# How the wall-contaminated zone of a silicon ingot responds to a changed cooling run

**Student:** Chromium enters a silicon ingot through its side wall while the ingot cools. I want to predict how the depth of the dirty zone changes when I alter one condition at a time: the cooling rate, the starting temperature, the wall concentration, a hold before cooling, or the activation energy. What are the premises?

**Lecturer:** The wall is flat at $x=0$ and silicon fills $x>0$. The silicon is free of chromium at $t=0$. The concentration just inside the wall stays at $C_s$, and far from the wall it tends to zero. The temperature is uniform and falls as $T=T_0-Bt$, with $B>0$. Chromium diffuses without trapping or precipitation, with $D(T)=D_\infty e^{-E/(k_BT)}$. The zone width $x^*$ is the depth at which the final concentration equals a chosen limit $C^*<C_s$.

For the base case, take $T_0$ = 1500 K, an end temperature $T_f$ = 300 K, $B$ = 0.02 K/s and $C^*/C_s$ = 0.001. The model has an assumed $D(T_0)$ = 5 × 10⁻⁶ cm²/s and an assumed $E$ = 1.0 eV. The widths below therefore belong to this model.

## The result to be used

**Student:** The error-function profile is for constant $D$. Here $D$ drops throughout the run, so why may I use it?

**Lecturer:** Because $D$ depends on time but not on position. Replace the clock $t$ by

$$Q(t)=\int_0^t D(T(t'))\,dt' .$$

Then $\partial C/\partial t=D\,\partial^2C/\partial x^2$ becomes $\partial C/\partial Q=\partial^2C/\partial x^2$, which has unit diffusivity. With the stated initial and boundary conditions its solution is

$$C=C_s\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt Q}\right),\qquad x^*=2\sqrt Q\;z,\qquad \mathrm{erfc}(z)=\frac{C^*}{C_s}.$$

From here on, $Q$ means its value at the end of the run.

**Student:** And that value?

**Lecturer:** Since $dt=-dT/B$, it is $Q=B^{-1}\int_{T_f}^{T_0}D(T)\,dT$. Put

$$u=\frac{E}{k_BT_0},\qquad v=\frac{E}{k_B}\left(\frac1T-\frac1{T_0}\right).$$

Then $T=T_0/(1+v/u)$ and $dT=-(T_0/u)(1+v/u)^{-2}dv$. With the upper limit in $v$ extended to infinity,

$$Q=\frac{D(T_0)\,k_BT_0^2}{E\,B}\;g(u),\qquad g(u)=\int_0^\infty\frac{e^{-v}}{(1+v/u)^2}\,dv .$$

The extension adds the part beyond $v_f=(E/k_B)(1/T_f-1/T_0)$. That part of the integral is smaller than $e^{-v_f}$, so in the base case the relative change of $Q$ is below 4.49 × 10⁻¹⁴.

**Student:** My notes have no $g$.

**Lecturer:** Your notes take $k_BT_0\ll E$. For $v>0$ the factor $(1+v/u)^{-2}$ lies between $1-2v/u$ and 1. Integration against $e^{-v}$ gives

$$1-\frac{2}{u}<g(u)<1 ,$$

so $g\to1$ as $u\to\infty$, and

$$x^*\simeq2\sqrt{\frac{D(T_0)\,k_BT_0^2}{E\,B}}\;\mathrm{erfc}^{-1}\!\left(\frac{C^*}{C_s}\right).$$

**Student:** In our model $k_BT_0/E$ is 0.129. I would not call that "much less than one".

**Lecturer:** Then keep $g$ in the calculation and use the short formula for reasoning. Here $g$ = 0.809 and $z$ = 2.33. The short formula gives a width of 10.2 mm, and with $g$ it is 9.22 mm. The second value is our baseline.

Two abbreviations will help:

$$W=\frac{k_BT_0^2}{E},\qquad \tau=\frac WB .$$

Here $W$ = 194 K and $\tau$ = 9690 s. Since $Q=D(T_0)\,g\tau$, the whole cooling run counts as much as a hold of duration $g\tau$ at $T_0$.

## Change 1: cool at half the rate

**Lecturer:** Set $B$ to 0.01 K/s and keep everything else. Reason first.

**Student:** Every temperature interval lasts twice as long, so the zone gets wider. Twice as wide?

**Lecturer:** The sign is right. For the size, follow the root: $Q\propto1/B$ and $x^*\propto\sqrt Q$. Twice the time in each interval doubles $Q$ and multiplies the width by $\sqrt2$. The factor $g$ depends on $u$, which contains no $B$, so it cancels from the ratio.

**Student:** The calculation gives a factor of 1.41 and a width of 13.0 mm.

## Change 2: start hotter

**Lecturer:** Restore $B$. Now start at 1550 K, with $D_\infty$ and $E$ unchanged.

**Student:** The temperature span grows from 1200 K to 1250 K. That is a small fraction, so I expect a correspondingly small change in width.

**Lecturer:** You are weighting all temperatures equally, but $Q$ weights them by $D(T)$. The new run is the old run preceded by an extra strip between $T_0$ and the new start $T_1$:

$$Q_{\rm new}=Q+\frac1B\int_{T_0}^{T_1}D(T)\,dT .$$

Within the strip, $D$ lies between $D(T_0)$ and $D(T_1)$. Division by $Q=D(T_0)\,gW/B$ gives

$$1+\frac{T_1-T_0}{gW}<\frac{Q_{\rm new}}{Q}<1+\frac{D(T_1)}{D(T_0)}\,\frac{T_1-T_0}{gW}.$$

The added span is compared with $gW$, not with the full span.

**Student:** After taking roots, the width factor must lie between 1.15 and 1.19.

**Lecturer:** Now calculate. Evaluate $D$, $T_0^2$ and $g$ at the new start. The factor is 1.17, and the width is 10.8 mm.

## Change 3: a dirtier wall

**Lecturer:** Return to the baseline. Multiply $C_s$ by $m$ = 10 and keep the limit $C^*$.

**Student:** The diffusion equation is linear. With 10 times the chromium at the wall, every concentration rises by that factor. Surely the zone widens by the same factor?

**Lecturer:** Linearity applies to the concentration at a fixed depth. You ask for the depth at a fixed concentration. The profile now has to fall to a smaller fraction $C^*/(mC_s)$, and erfc decreases with its argument, so $z$ increases. That settles the sign.

The step from a fixed depth to a fixed concentration can be followed on the final profiles for the baseline wall and for 10 times its concentration, both after the baseline cooling run from $T_0$ = 1500 K to $T_f$ = 300 K at $B$ = 0.02 K/s, with $D(T_0)$ = 5 × 10⁻⁶ cm²/s and $E$ = 1.0 eV. At every fixed depth the dirtier wall raises the concentration by the same factor, which is a constant vertical distance on the logarithmic axis. Along the horizontal line at $C^*$, however, the crossing moves only a little deeper, because both profiles are steep there.

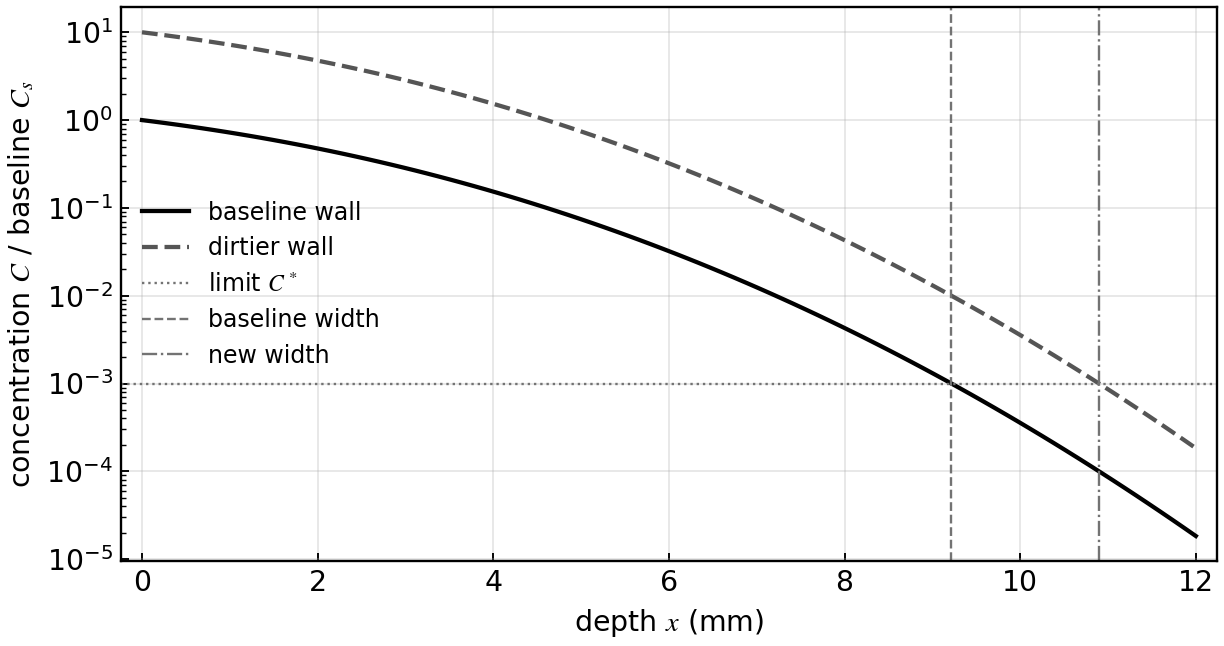

For the size, let $\rho=\mathrm{erfc}(z)$. Differentiation gives

$$\frac{d(z^2)}{d\ln(1/\rho)}=\sqrt\pi\,z\,e^{z^2}\mathrm{erfc}(z).$$

**Student:** Is that large or small?

**Lecturer:** It is less than 1. In $\mathrm{erfc}(z)=(2/\sqrt\pi)\int_z^\infty e^{-s^2}ds$, multiply the integrand by $s/z$, which exceeds 1 for $s>z$. The larger integral can be done, and

$$\mathrm{erfc}(z)<\frac{e^{-z^2}}{\sqrt\pi\,z}.$$

So $z^2$ grows by less than $\ln m$, and the width factor obeys

$$1<\frac{z_{\rm new}}{z}<\sqrt{1+\frac{\ln m}{z^2}} .$$

**Student:** The upper bound is 1.19. Solving $\mathrm{erfc}(z_{\rm new})=C^*/(mC_s)$ gives $z_{\rm new}$ = 2.75, hence a factor of 1.18 and a width of 10.9 mm. My linear guess was far too large.

## Change 4: hold before cooling

**Lecturer:** Back to the baseline again. Keep the ingot at $T_0$ for $t_h$ = 7200 s with the wall already supplying chromium, then cool as before.

**Student:** Cooling takes 60000 s. If I scale the width with the root of the total time, the hold gives a factor of 1.06.

**Lecturer:** That treats a second near the end temperature as equal to a second at $T_0$. The hold adds $D(T_0)t_h$ to $Q$, and cooling contributes $D(T_0)g\tau$. Therefore

$$\frac{x^*_{\rm new}}{x^*}=\sqrt{1+\frac{t_h}{g\tau}}>\sqrt{1+\frac{t_h}{\tau}} ,$$

where the inequality follows from $g<1$.

**Student:** So the short formula gives a factor of 1.32, and the factor with $g$ included must be larger. I get 1.38, or 12.8 mm.

## Change 5: a higher activation energy

**Lecturer:** Finally, replace $E$ by an assumed 1.1 eV.

**Student:** A higher barrier slows diffusion, so the zone is narrower. From $Q\propto1/E$, the factor is $\sqrt{E/E_{\rm new}}$.

**Lecturer:** What did you hold fixed?

**Student:** $D(T_0)$. Does it matter?

**Lecturer:** It defines the question. If $D(T_0)$ is fixed, a higher $E$ makes $D$ fall faster below $T_0$, so $Q$ decreases. At the same time $u$ increases, and the integrand of $g$ increases with $u$. Hence

$$\sqrt{\frac{E}{E_{\rm new}}}<\frac{x^*_{\rm new}}{x^*}=\sqrt{\frac{E\,g(u_{\rm new})}{E_{\rm new}\,g(u)}}<1 .$$

The lower bound is 0.953, and the calculated factor is 0.961.

If $D_\infty$ is fixed instead, $D(T_0)$ itself falls by $e^{-(E_{\rm new}-E)/(k_BT_0)}$. The width then acquires the root of this as a further factor:

$$e^{-(E_{\rm new}-E)/(2k_BT_0)} .$$

**Student:** That extra factor is 0.679, so the total is 0.653. The sign is the same, but the reduction is greater.

## The responses together

| Change from the baseline | Prediction by reasoning | Calculated factor | Width in mm |
|---|---|---:|---:|
| None | – | 1 | 9.22 |
| Half the cooling rate | $\sqrt2$ | 1.41 | 13.0 |
| Start at 1550 K | 1.15 to 1.19 | 1.17 | 10.8 |
| $C_s$ times 10 | 1 to 1.19 | 1.18 | 10.9 |
| Hold of 7200 s at $T_0$ | above 1.32 | 1.38 | 12.8 |
| $E$ = 1.1 eV, $D(T_0)$ fixed | 0.953 to 1 | 0.961 | 8.86 |
| $E$ = 1.1 eV, $D_\infty$ fixed | below 0.679 | 0.653 | 6.02 |

**Student:** Suppose I must start at the higher temperature but want the baseline width back. Can I cool faster?

**Lecturer:** Yes. The hotter start multiplies $Q$ by the square of its width factor. Since $Q\propto1/B$, multiply $B$ by that same square. The required rate is 0.0272 K/s, and the width returns to 9.22 mm.